Zero net torque, finite local torque: the exchange-correlation stiffness of a Bloch wall

1. The problem

In a model of iron, the magnetisation turns through half a revolution across a planar Bloch wall whose normal is x. The following values are made for this exercise and rounded as data are. They stand for the output of a noncollinear spin-density-functional calculation.

The two planes on which the magnetisation along the easy axis is +1/2 and −1/2 of its full magnitude lie w = 22.3 ± 0.5 nm apart. The wall energy per area is γ = 3.90 ± 0.10 mJ/m². The x component τ of the exchange-correlation torque density, evaluated on the wall profile at positions measured from its centre, is:

x (nm)     τ (kJ/m³)
−40     5.5
−20     9.9
−10     8.9
+10     −6.6
+20     −9.0
+40     −5.1

Each torque reading has the standard error Δτ = 0.3 kJ/m³. The ± values are standard errors too. All eight errors are taken as independent with zero mean, and the positions as free of error.

We want the spin stiffness A, the anisotropy constant K, the part A_xc of the stiffness that comes from exchange and correlation, and the size of a possible fault in the torque evaluation. At each "Predict", answer before reading on.

2. The zero-torque theorem

Take electrons with nonrelativistic kinetic energy and Coulomb repulsion, in a scalar potential and a field B_ext that couples to their spin. Spin-orbit coupling, orbital coupling to the field and magnetic dipole interactions are left out. With the Pauli matrices σ, the spin density is s = (ħ/2)⟨ψ†σψ⟩, the magnetisation is m = −μB⟨ψ†σψ⟩, and the Zeeman energy is −∫ m·B_ext d³r.

We assume that a noninteracting Kohn-Sham system reproduces the density n and the magnetisation m, and that the exchange-correlation energy E_xc[n, m] is differentiable. The Kohn-Sham electrons then feel the field B_ext + B_xc, with

B_xc = −δE_xc/δm.

Predict: what happens to E_xc when all spins are turned through one common angle while the positions stay fixed?

The rotation maps the states with densities (n, m) one to one onto the states with the same n and the rotated m. It changes neither their kinetic nor their Coulomb energy. The minimum of kinetic plus Coulomb energy at given densities is therefore unchanged, and so are the noninteracting kinetic energy T_s and the Hartree energy. E_xc is the first of these minus the other two, so it is invariant.

A small rotation vector δφ gives δm = δφ × m, and

0 = δE_xc = −∫ B_xc·(δφ × m) d³r = −δφ·∫ m × B_xc d³r.

Since δφ is arbitrary,

∫ m × B_xc d³r = 0.   (1)

This is the zero-torque theorem.

3. The local torque

Predict: does (1) force the integrand to vanish at each point?

To decide, follow the spin density in time. For one spinor, the kinetic term of the Schrödinger equation contributes −Σₖ ∂ₖJₖ to ∂s/∂t, where

Jₖ = (ħ²/2mₑ) Im(ψ†σ ∂ₖψ)

is the spin current flowing in direction k and mₑ is the electron mass. For many electrons, take the expectation value of the corresponding one-body operator. The scalar potential and the Coulomb repulsion depend on positions and not on spins, so they commute with the spin density. The Zeeman term μB σ·B contributes through

(i/2)[σ·B, σ] = B × σ,

which gives the torque density m × B. Writing div J for Σₖ ∂ₖJₖ, we have for the interacting and the Kohn-Sham system

∂s/∂t + div J = m × B_ext,
∂s/∂t + div Jˢ = m × (B_ext + B_xc).

In a static state ∂s/∂t = 0. Both systems have the same m, so subtraction gives

m × B_xc = div(Jˢ − J).   (2)

The local torque is the divergence of the difference between the Kohn-Sham and the true spin current. Matching n and m imposes no equality on these currents. If their difference vanishes at the boundary, Gauss's theorem turns (2) back into (1).

Predict: what is the local torque in the local spin-density approximation (LSDA), where E_xc = ∫ e(n, |m|) d³r?

There B_xc = −(∂e/∂|m|) m/|m| is parallel or antiparallel to m, so m × B_xc = 0 at every point. The LSDA satisfies (1) pointwise and implies div(Jˢ − J) = 0.

4. A model that links the data to the parameters

Treat the solid as a continuum with uniform n and m = Mê, where M is constant and ê is a unit vector. Assume that turning ê adds A_s Σₖ|∂ₖê|² to the density of T_s, and that

E_xc = E_LSDA + A_xc ∫ Σₖ|∂ₖê|² d³r.

The coefficients are constants, and the total stiffness is A = A_s + A_xc. Both gradient terms are invariant under a common spin rotation. For the Bloch wall put

ê = (0, cos θ, sin θ),

with θ(x) rising from 0 to π. Assume a single easy axis y, with anisotropy energy density K sin²θ, and take A and K positive. With a prime for d/dx, the wall energy is

γ = ∫ (Aθ′² + K sin²θ) dx = ∫ (√A θ′ − √K sin θ)² dx + 4√(AK).

The minimum has θ′ = sin θ/ℓ with ℓ = √(A/K). In terms of ξ = x/ℓ its profile θ₀ obeys

cos θ₀ = −tanh ξ,   sin θ₀ = sech ξ,   γ = 4√(AK).   (3)

Predict: the Hamiltonian of section 2 contains no easy axis. How can (2) be applied to this wall?

Replace the anisotropy by the fixed external field B_ext = 2(K/M) cos θ₀(x) ŷ. Its Zeeman energy density is

−2(K cos θ₀) cos θ = K sin²θ + K(cos θ − cos θ₀)² − K(1 + cos²θ₀).

The last term is independent of θ, and the middle term is smallest at θ = θ₀. The same profile therefore minimises the energy, now within the premises of section 2. From here on θ means θ₀.

Varying the gradient term of E_xc and integrating by parts gives the part of B_xc perpendicular to ê. It is 2A_xc/M times the perpendicular part of ê″. Hence m × B_xc = 2A_xc ê × ê″, which points along x and has the value

τ = 2A_xc θ″ = a f(ξ),   a = 2A_xc/ℓ²,   f(ξ) = sin θ cos θ = −sech ξ tanh ξ.   (4)

Predict: which stiffness appears in the true spin current, and which in the Kohn-Sham current?

The external torque along x is −K sin(2θ) = −2Aθ″. Let J and Jˢ now denote the x component of spin flowing along x, and let both vanish far from the wall. Integrating the two static continuity equations gives

J = −2Aθ′,   Jˢ = −2(A − A_xc)θ′ = −2A_s θ′.   (5)

The true current carries the whole stiffness, and the Kohn-Sham current carries the part A_s. Their difference 2A_xc θ′ has the derivative (4), as (2) requires. The half-space x < 0 receives the torque 2A_xc/ℓ per area and the half-space x > 0 receives its opposite, so (1) holds although the local torque is finite.

5. Inverting the data

By (3), cos θ = ±1/2 at ξ = ∓(ln 3)/2. The width and the energy therefore give

ℓ = w/ln 3 = 20.3 nm,
A = γℓ/4 = 19.8 pJ/m,
K = γ/(4ℓ) = 48.0 kJ/m³.

Predict: f is odd in x, yet the readings at opposite positions do not cancel. Can any value of A_xc account for that?

None can, because (4) is odd for every A_xc. Model the fault as a stray uniform field B₀ŷ that is added to B_xc in the torque evaluation and leaves w and γ untouched. It contributes the even torque −MB₀ sin θ. The readings are then described by

τ = a f(ξ) + b g(ξ),   g(ξ) = sech ξ,   b = −MB₀.

Because ∫ sech ξ dξ = π, the net torque per area is πℓb. A nonzero b thus measures a violation of (1).

Minimise χ² = Σ(τ − af − bg)²/Δτ², with sums over the six positions. These are symmetric about the centre, so Σfg = 0 and the two normal equations separate:

a = Σfτ/Σf²,   b = Σgτ/Σg².   (6)

Each estimate is linear in the readings. At fixed ℓ, adding the variances gives Δa = Δτ/√(Σf²) and Δb = Δτ/√(Σg²), and the covariance of a and b is zero. The results are

a = 19.24 ± 0.31 kJ/m³,
b = 1.06 ± 0.19 kJ/m³,

with χ² = 3.9 for six readings and two fitted amplitudes.

The torque density τ is plotted against x, with the six readings, the fit and its two parts at ℓ = 20.3 nm. The odd part af has two opposite lobes that cancel in the integral, as (1) requires, whereas the LSDA torque vanishes at every point. The small even part bg lifts both lobes and carries the whole net torque.

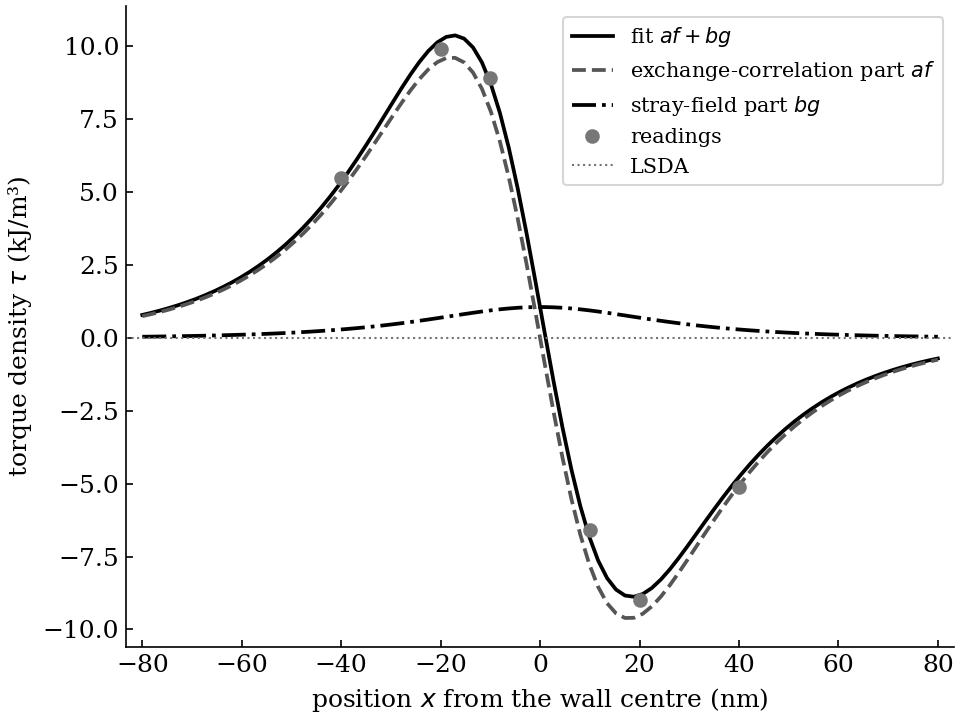

The fault b lies 5.7 standard errors from zero and amounts to a net torque of 0.068 mJ/m². By parity it does not shift a. Imposing the LSDA value a = 0 would raise χ² by (a/Δa)² = 3900. From (4),

A_xc = aℓ²/2 = 3.96 pJ/m,
A_s = A − A_xc = 15.8 pJ/m,
η = A_xc/A = 2aℓ/γ = 0.200.

6. How the errors carry through

Predict: A_xc = aℓ²/2. Does a relative error in w simply enter twice over?

The factor 2 needs a correction, because the values of f in (6) also depend on ℓ. Define

h(ξ) = ℓ ∂f/∂ℓ = ξ sech ξ (1 − 2 tanh²ξ).

Differentiating (6) at fixed readings gives

p = ∂ln a/∂ln ℓ = (Σhτ − 2aΣfh)/(aΣf²) = −0.12.

Let ε_w and ε_γ be the relative errors of w and γ, and ε_a the relative error of a caused by the torque readings. They are independent, with standard deviations Δw/w = 2.2 %, Δγ/γ = 2.6 % and Δa/a = 1.6 %. To first order in the errors,

dA/A = ε_w + ε_γ,
dK/K = −ε_w + ε_γ,
dA_xc/A_xc = (2 + p)ε_w + ε_a,
dη/η = (1 + p)ε_w + ε_a − ε_γ,
dA_s = [A − (2 + p)A_xc]ε_w + Aε_γ − A_xc ε_a.

In each line, multiply every coefficient by the corresponding standard deviation and add the squares to obtain the variance. The inferred parameters of the model are

A = 19.8 ± 0.7 pJ/m,
K = 48.0 ± 1.6 kJ/m³,
A_xc = 3.96 ± 0.18 pJ/m,
A_s = 15.8 ± 0.6 pJ/m,
η = 0.200 ± 0.007.

The width supplies 88 % of the variance of A_xc. Halving its error would therefore improve A_xc more than halving the error of all six torque readings.

Predict: may the errors of A and A_xc be added in quadrature to obtain that of A_s?

They may not, since both contain ε_w. Their covariance, (2 + p)A·A_xc(Δw/w)², is positive, so part of the error cancels in the difference. Quadrature would give 0.70 pJ/m in place of the smaller 0.58 pJ/m.

7. What the parameters imply, and what the theorem leaves open

At the wall centre θ′ = 1/ℓ, so (5) gives

J = −γ/2 = −1.95 mJ/m²,
Jˢ = −(1 − η)γ/2 = −1.56 mJ/m².

Their difference Jˢ − J = aℓ = 0.39 mJ/m² is the exchange-correlation torque per area on the half-space x < 0.

To turn torques into fields, take the compiled spin moment of bcc iron, 2.13 μB per atom (Ekholm 2018), and an assumed volume of 0.012 nm³ per atom. The model then has M = 1.65 × 10⁶ A/m. The largest value of |f| is 1/2, reached at sinh ξ = ±1. The component of B_xc perpendicular to m therefore peaks at x = ±17.9 nm, with magnitude a/(2M) = 5.8 mT. The stray field is B₀ = −b/M = −0.64 mT.

Predict: if the readings had given b = 0, would that prove that the evaluated functional is invariant under spin rotation?

It would not. Suppose the evaluation contained a false anisotropy K_f sin²θ. Its torque, −K_f sin(2θ) = −2f(ξ)K_f, is odd and integrates to zero across this wall. It passes the test (1) and has the shape of the signal, so the fit returns

a = 2(A_xc/ℓ² − K_f).

The inferred A_xc is then shifted by −K_f ℓ² with no change in χ². A false anisotropy of magnitude 0.43 kJ/m³ would shift it by one standard error. The values of A_xc, A_s and η above thus rest on the premise K_f = 0.

Predict: which further evaluations would remove that premise?

Use the invariance that led to (1). Evaluate the torque on the rigidly rotated profiles θ + φ, with φ = 0, π/2, π and 3π/2:

τ = 2A_xc θ″ + b sin(θ + φ) − K_f sin(2θ + 2φ).

The second term changes sign when φ advances by π, and the third when φ advances by π/2. Both drop out of the mean over the four angles. What remains at each position is 2A_xc θ″, the divergence of Jˢ − J.